# Discretisation error of an RC ladder: a wrong attempt with π sections, and its repair

## 1. The line, the ladders and the question

A uniform line of length $\ell$ has total resistance $R$ and total capacitance $C$ to ground, both independent of voltage and frequency. It has no inductance and no leakage. An ideal voltage source drives the near end, the far end is open, and the line is uncharged before $t=0$. All results below rest on these premises. Write

$$\tau=RC,\qquad \xi=x/\ell,\qquad u=s\tau,$$

where $x$ is the distance from the source and $s$ is the Laplace variable.

A ladder model has nodes $j=0,1,\dots,N$ at $\xi_j=j/N$, with the source at node 0 and a resistor $R/N$ between neighbouring nodes. The capacitance is shared out in one of two ways.

- **L ladder.** Each section is a series resistor followed by a shunt capacitor $C/N$. Every node from 1 to $N$ carries $C/N$.
- **π ladder.** Each section has $C/(2N)$ at both ends of its resistor. Interior nodes carry $C/N$ and node $N$ carries $C/(2N)$. The capacitor at node 0 lies across the ideal source and affects no node voltage.

In both ladders node $j\ge1$ carries $w_jC/N$, with $w_j=1$ for $j<N$. The end weight $w_N=w$ is 1 for the L ladder and $1/2$ for the π ladder. The labels L, $\Pi$ and $\infty$ denote the two ladders and the continuous line.

Let $v(t)$ be the response to a unit step, $h=dv/dt$ the impulse response, and $H(s)$ the Laplace transform of $h$. The moments are defined by

$$M_n=\int_0^\infty t^n h(t)\,dt,\qquad H(s)=\sum_{n=0}^\infty\frac{(-s)^n}{n!}M_n. \tag{1}$$

Every node settles to the source voltage, so $M_0=1$. The first moment $M_1$ is the Elmore delay, and $\sigma=\sqrt{M_2-M_1^2}$ is the width of the impulse response. The poles of $H$ lie at $s=-\lambda_k$, and the decay rates $\lambda_k$ are numbered from the slowest. A quantity written without a position refers to the far end. The error of a ladder quantity is its ratio to the line's value, minus one.

**The setting.** A model polysilicon line has an assumed sheet resistance of 20 Ω per square, an assumed length of 500 µm, an assumed width of 0.5 µm and an assumed capacitance per length of 0.2 fF/µm. These give $R$ = 20 kΩ, $C$ = 100 fF and $\tau$ = 2 ns. All times quoted below belong to this model.

**The question.** The line is replaced by 5 π sections. What are the width $\sigma$ and the slowest decay time $1/\lambda_1$ of this ladder? How many π sections bring the error of $\sigma$ within a tolerance of 0.1 %?

Section 2 prepares the tools, and Section 3 uses them in an attempt that is **wrong**. At each prompt, write down your prediction before reading on.

## 2. The tools

### The continuous line

Ohm's law and charge conservation give $\tau\,\partial v/\partial t=\partial^2v/\partial\xi^2$. After the Laplace transform this reads $\partial^2H/\partial\xi^2=uH$, with $H=1$ at the source and $\partial H/\partial\xi=0$ at the open end. The solution is $H=\cosh[(1-\xi)\sqrt u]/\cosh\sqrt u$. At the far end,

$$H_\infty=\frac1{\cosh\sqrt u}=1-\frac u2+\frac{5u^2}{24}-\dots \tag{2}$$

Comparison with (1) gives the moments, and the zeros of the denominator give the rates:

$$M_1^\infty=\frac\tau2,\qquad M_2^\infty=\frac{5\tau^2}{12},\qquad \sigma_\infty=\frac{\tau}{\sqrt6},\qquad \lambda_k^\infty=\frac{(2k-1)^2\pi^2}{4\tau}, \tag{3}$$

with $k=1,2,\dots$ running without end.

### A recursion for the moments

The charging current of the capacitor at node $j$ flows through every resistor between the source and that node. The part of this path shared with the path to node $i$ has resistance $R\min(\xi_i,\xi_j)$. Adding the voltage drops caused by all the capacitor currents gives

$$H(\xi_i)=1-\frac uN\sum_{j=1}^N w_j\min(\xi_i,\xi_j)\,H(\xi_j).$$

Insert (1) and compare powers of $s$:

$$M_n(\xi_i)=\frac{n\tau}{N}\sum_{j=1}^N w_j\min(\xi_i,\xi_j)\,M_{n-1}(\xi_j). \tag{4}$$

For the line, the same argument with capacitance $C\,d\xi'$ in each element gives

$$M_n^\infty(\xi)=n\tau\int_0^1\min(\xi,\xi')\,M_{n-1}^\infty(\xi')\,d\xi'. \tag{5}$$

> **Predict.** The L ladder puts the whole capacitance of each section behind the whole resistance of that section. Is its Elmore delay too long or too short, and which power of $N$ governs the error?

Set $n=1$ and $M_0=1$. Equation (5) gives $M_1^\infty(\xi)=\tau(\xi-\xi^2/2)$. In (4), split the sum at $j=i$:

$$\sum_{j=1}^N w_j\min(i,j)=\frac{i(i+1)}2+i(N-i)-(1-w)\,i.$$

Multiplication by $\tau/N^2$ gives

$$M_1(\xi_i)=\tau\left[\xi_i-\frac{\xi_i^2}2+\left(w-\frac12\right)\frac{\xi_i}N\right]. \tag{6}$$

At the far end, therefore,

$$M_1^{\rm L}=\frac\tau2\left(1+\frac1N\right),\qquad M_1^\Pi=\frac\tau2. \tag{7}$$

The L ladder is too slow, with an error of $1/N$. For the π ladder the last term of (6) vanishes, so its first moment is exact at every node and for every $N$.

## 3. The wrong attempt

**The argument in this section is wrong, and so is its answer.** One of its five lines introduces the fault.

**W1.** By (6), the π ladder has the same first moment as the line at every node.

**W2.** By (4) and (5), ladder and line both build each moment from the preceding one, with the same kernel $\min(\xi,\xi')$.

**W3.** Hence, if the moments of order $n-1$ agree at the nodes, those of order $n$ agree too. By induction, the π ladder reproduces all the moments of the line.

**W4.** Equal moments mean equal power series in (1), and hence equal transfer functions. The ladder therefore has the width and the decay rates listed in (3).

**W5.** The argument does not depend on $N$, so the discretisation error is zero for any number of sections.

**Wrong answer.** The five-section ladder has $\sigma=\tau/\sqrt6$ = 816.5 ps and $1/\lambda_1=4\tau/\pi^2$ = 810.6 ps. Both are free of error, and one section meets the tolerance.

> **Predict.** Before looking for the faulty line, choose a test of the conclusion. For which $N$ can you solve the circuit without any of the tools above?

## 4. The symptom

### One section contradicts the claim

For $N=1$ the π ladder is a resistor $R$ charging a capacitor $C/2$. Its impulse response is

$$h(t)=\frac2\tau\,e^{-2t/\tau}.$$

Direct integration gives $M_1=\tau/2$, in agreement with (7). It also gives $M_2=\tau^2/2$, whereas the attempt claims $5\tau^2/12$. The width is $\tau/2$ instead of $\tau/\sqrt6$, an error of 22.5 %. The single decay rate is $2/\tau$ instead of $\pi^2/(4\tau)$.

> **Predict.** Could the claim fail for one section and still hold for five? Count the poles on each side.

### Five sections contradict it too

Let $V_j$ be the transformed node voltages. Kirchhoff's current law at the interior nodes and at the end node reads

$$V_{j-1}-2V_j+V_{j+1}=\frac{u}{N^2}V_j,\qquad V_{N-1}-V_N=\frac{wu}{N^2}V_N. \tag{8}$$

Start from $V_N$ and work towards the source. Each step raises the degree in $u$ by one, so $V_0/V_N$ is a polynomial of degree $N$ that equals 1 at $u=0$. Its reciprocal is the transfer function:

$$H(s)=\prod_{k=1}^N\frac1{1+s/\lambda_k}. \tag{9}$$

The five-section ladder has five poles, and the line has infinitely many. Their transfer functions cannot be equal, so their moments cannot all agree. The same count rules out every finite $N$.

The contradiction can also be put into numbers. Equation (1) gives $\ln H=-M_1s+\sigma^2s^2/2-\dots$, and expanding the logarithm of (9) then yields two sum rules:

$$M_1=\sum_{k=1}^N\frac1{\lambda_k},\qquad \sigma^2=\sum_{k=1}^N\frac1{\lambda_k^2}. \tag{10}$$

Give the ladder the five slowest rates of the line, as W4 suggests. Their decay times add up to 959.6 ps, but (7) requires 1000.0 ps. The conclusion of the attempt misses by 40.4 ps the very Elmore delay from which it started.

## 5. The faulty line

> **Predict.** Which of W1 to W5 is the first false statement? Compare (4) with (5), and name the rule of numerical integration that has the weights of the π ladder.

W1 is equation (6), and W2 is a correct reading of (4) and (5). **The faulty line is W3.** The two recursions share a kernel, but one is a sum and the other an integral. Equal values at the nodes do not make a sum equal to an integral. W4 and W5 inherit this fault.

For a function $f$ with $f(0)=0$, the trapezoidal rule on $N$ equal intervals is

$$T_N[f]=\frac1N\left[\sum_{j=1}^{N}f(\xi_j)-\frac12f(1)\right]. \tag{11}$$

The integrand of (5) vanishes at $\xi'=0$, and the weights in (11) are those of the π ladder. So (4) with $w=1/2$ is the trapezoidal rule applied to (5). The rule replaces the integrand by a straight chord on each interval.

For $n=1$ the integrand is $\min(\xi_i,\xi')$. It is straight on every interval, because its one kink falls on a node. The chords coincide with it, and this is why the first moment is exact.

For $n=2$ the integrand at the far end is $\xi'M_1(\xi')=\tau(\xi'^2-\xi'^3/2)$. This cubic does not coincide with its chords. The induction has a valid starting point and no valid step from $n=1$ to $n=2$.

## 6. The mended derivation

### The second moment

Keep W1, which supplies the correct values of $M_1$ at the nodes, and carry out the sum in (4):

$$M_2^\Pi=2\tau^2\,T_N\!\left[\xi^2-\tfrac12\xi^3\right].$$

> **Predict.** Will the result contain a term in $1/N$? Will it lie above or below $5\tau^2/12$?

Use $\sum_{j=1}^N j^2=N(N+1)(2N+1)/6$ and $\sum_{j=1}^N j^3=N^2(N+1)^2/4$ in (11):

$$T_N[\xi^2]=\frac{(N+1)(2N+1)}{6N^2}-\frac1{2N}=\frac13+\frac1{6N^2},$$

$$T_N[\xi^3]=\frac{(N+1)^2}{4N^2}-\frac1{2N}=\frac14+\frac1{4N^2}.$$

In each case the half weight at the end removes the term in $1/N$ and leaves a term in $1/N^2$. Combining the two gives

$$M_2^\Pi=\tau^2\left(\frac5{12}+\frac1{12N^2}\right),\qquad \sigma_\Pi=\frac{\tau}{\sqrt6}\sqrt{1+\frac1{2N^2}}. \tag{12}$$

The second moment is too large for every finite $N$, with an error of $1/(5N^2)$. For $N=1$, equation (12) returns $M_2=\tau^2/2$ and $\sigma=\tau/2$, the values found directly in Section 4. As $N\to\infty$ it returns the values in (3).

### The decay rates

The rates have to come from the ladder's own equations (8). Substitute

$$u=-4N^2\sin^2(\phi/2),\qquad\text{so that}\qquad \frac{u}{N^2}=2\cos\phi-2.$$

The interior equation becomes $V_{j-1}+V_{j+1}=2\cos\phi\;V_j$. It is solved by $V_j\propto\cos[(J-j)\phi]$ for any constant $J$, which marks the point where the voltage profile is flat.

> **Predict.** The line has a flat profile at its open end. Where does the end condition put $J$ for each ladder?

For $w=1/2$ the end condition is $V_{N-1}=V_N\cos\phi$, which is met by $J=N$. For $w=1$ it is $V_{N-1}=(2\cos\phi-1)V_N$. This is met by $J=N+1/2$, because $\cos(3\phi/2)=(2\cos\phi-1)\cos(\phi/2)$. The L ladder thus places the flat point half a section beyond the end of the line.

The ratio $V_N/V_0$ gives

$$H_\Pi=\frac1{\cos N\phi},\qquad H_{\rm L}=\frac{\cos(\phi/2)}{\cos[(N+\frac12)\phi]}. \tag{13}$$

The poles lie at $\phi_k=(2k-1)\pi/(2J)$ with $k=1,\dots,N$. These are $N$ distinct poles, which by (9) is the full set. The rates are

$$\lambda_k^\Pi=\frac{4N^2}{\tau}\sin^2\frac{(2k-1)\pi}{4N},\qquad \lambda_k^{\rm L}=\frac{4N^2}{\tau}\sin^2\frac{(2k-1)\pi}{2(2N+1)}. \tag{14}$$

Expanding the slowest rate for large $N$ gives

$$\frac{\lambda_1^\Pi}{\lambda_1^\infty}=1-\frac{\pi^2}{48N^2}+O(N^{-4}),\qquad \frac{\lambda_1^{\rm L}}{\lambda_1^\infty}=1-\frac1N+O(N^{-2}). \tag{15}$$

The correct replacement for W3 follows from (7), (12) and (15). **The π ladder has no error in the first moment, and errors of order $1/N^2$ in the second moment and in the slowest rate.** The L ladder has errors of order $1/N$ in both its first moment and its slowest rate.

> **Predict.** Since $\sin y<y$ for $y>0$, every rate of the π ladder lies below the corresponding rate of the line. Every decay time is therefore too long. How can their sum, the Elmore delay, be right?

The line's decay times also add up to $\tau/2$, because $\sum_{k\ge1}(2k-1)^{-2}=\pi^2/8$. The ladder reaches the same total with $N$ terms. Its $N$ excesses therefore add up to the decay times of all the modes with $k>N$, which it lacks. For five sections this total excess is the 40.4 ps that was missing in Section 4.

### The step response

Inverting $H/s$ by residues gives, for $t>0$,

$$v(t)=1-\sum_k a_k\,e^{-\lambda_kt},\qquad a_k=-\left[u\,\frac{d(1/H)}{du}\right]^{-1}_{u=-\lambda_k\tau}. \tag{16}$$

For the ladders, $u\,d/du=\tan(\phi/2)\,d/d\phi$. Applying (16) to (2) and (13), with each ladder's own $\phi_k$, gives

$$a_k^\infty=\frac{4(-1)^{k-1}}{(2k-1)\pi},\qquad a_k^\Pi=\frac{(-1)^{k-1}}{N\tan(\phi_k/2)},\qquad a_k^{\rm L}=\frac{(-1)^{k-1}\cos(\phi_k/2)}{(N+\frac12)\tan(\phi_k/2)}.$$

Define $t_p$ as the time at which the far end reaches the fraction $p$ of the step. It is found by solving $v(t_p)=p$ numerically with (16).

## 7. The size of the error for five sections

> **Predict.** The ratio $\lambda_k^\Pi/\lambda_k^\infty$ equals $(\sin y/y)^2$ with $y=(2k-1)\pi/(4N)$. Which of the five modes has the largest error?

The ratio falls as $y$ rises from 0 to $\pi/2$, so the fastest mode has the largest error. Equations (3) and (14) give these rates, in units of $1/\tau$.

| $k$ | Line | π ladder | Error (%) | L ladder | Error (%) |
|---|---|---|---|---|---|
| 1 | 2.467 | 2.447 | -0.82 | 2.025 | -17.9 |
| 2 | 22.21 | 20.61 | -7.19 | 17.26 | -22.3 |
| 3 | 61.69 | 50.00 | -18.9 | 42.88 | -30.5 |
| 4 | 120.9 | 79.39 | -34.3 | 70.77 | -41.5 |
| 5 | 199.9 | 97.55 | -51.2 | 92.06 | -53.9 |

The next table gives times for the model polysilicon line. The wrong attempt assigns the "Line" column to the π ladder, so the π error column is what it mistook for zero. The width of the L ladder comes from (10) and (14).

| Quantity | Line (ps) | π ladder (ps) | π error (%) | L error (%) |
|---|---|---|---|---|
| $M_1$ | 1000.0 | 1000.0 | 0 | 20.0 |
| $\sigma$ | 816.5 | 824.6 | 1.00 | 22.0 |
| $1/\lambda_1$ | 810.6 | 817.3 | 0.83 | 21.8 |
| $t_{1/10}$ | 260.3 | 250.6 | -3.74 | 13.5 |
| $t_{1/2}$ | 757.5 | 756.9 | -0.08 | 19.6 |
| $t_{9/10}$ | 2062.2 | 2072.5 | 0.50 | 21.0 |

> **Predict.** The π ladder reaches one tenth of the step early and nine tenths late. Does the equality of the first moments force such a change of sign?

It does. Integration by parts in (1) gives $M_1=\int_0^\infty(1-v)\,dt$ and $M_2=2\int_0^\infty t\,(1-v)\,dt$. With (7) and (12),

$$\int_0^\infty(v_\Pi-v_\infty)\,dt=0,\qquad \int_0^\infty t\,(v_\Pi-v_\infty)\,dt=-\frac{\tau^2}{24N^2}.$$

The second integral shows that the two responses differ. The first shows that their difference takes both signs, so the curves cross. For five sections, (16) gives a crossing at 825 ps, where $v$ = 0.540.

This crossing lies close to the half-way level, and the error of $t_{1/2}$ is smaller than the tolerance of 0.1 %. A check of $t_{1/2}$ alone at that tolerance would let the wrong attempt pass. The errors at the two outer levels add in the rise time $t_{9/10}-t_{1/10}$, which is too long by 1.11 %.

### The mended answer

The five-section π ladder has $\sigma$ = 824.6 ps and $1/\lambda_1$ = 817.3 ps. The wrong attempt falls short of these by 8.1 ps and 6.7 ps respectively.

By (12), the error of $\sigma$ is within a tolerance $\delta$ when

$$N\ge\frac1{\sqrt{2\,[(1+\delta)^2-1]}}.$$

For a tolerance of 0.1 % this requires **16 π sections**, so neither one section nor five is enough. By (7), the L ladder needs 1000 sections to bring even its Elmore delay within the same tolerance.

How fast does each error fall as sections are added? The plot shows the far-end errors given by (7), (12) and (14), which do not depend on $R$ or $C$, on logarithmic axes with $N$ treated as continuous. The π ladder's errors in $\sigma$ and $1/\lambda_1$ never vanish, but they fall as $1/N^2$ and are both within the 0.1 % tolerance at 16 sections, whereas the L ladder's errors fall only as $1/N$ and reach it near 1000 sections.

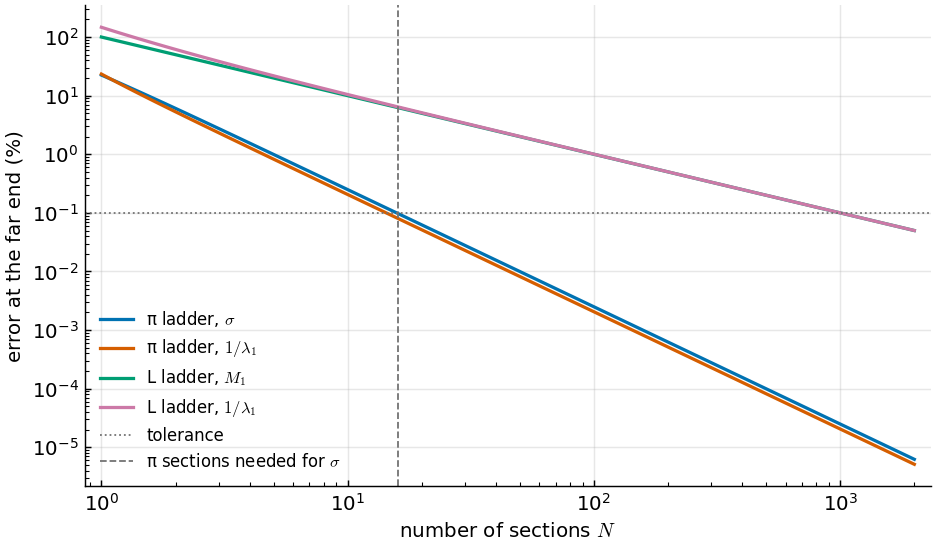

## 8. A last prediction

> **Predict.** For any quantity $Q$, combine the results of two π ladders as $[4Q(2N)-Q(N)]/3$. Does this recover the line's second moment? If so, does it also recover the slowest rate?

The combination keeps a constant and cancels a term in $1/N^2$. Equation (12) for $M_2^\Pi$ contains nothing else, so the combination gives $5\tau^2/12$ exactly.

To conclude the same for the rate would repeat the slip of W3. With $y=\pi/(4N)$, equation (14) gives

$$\frac{\lambda_1^\Pi}{\lambda_1^\infty}=1-\frac{y^2}3+\frac{2y^4}{45}-\dots$$

Doubling $N$ halves $y$, and the combination becomes $1-y^4/90+O(y^6)$. With five and ten sections, the combined slowest rate keeps a relative error of −6.7 × 10⁻⁶, while the combined second moment has none.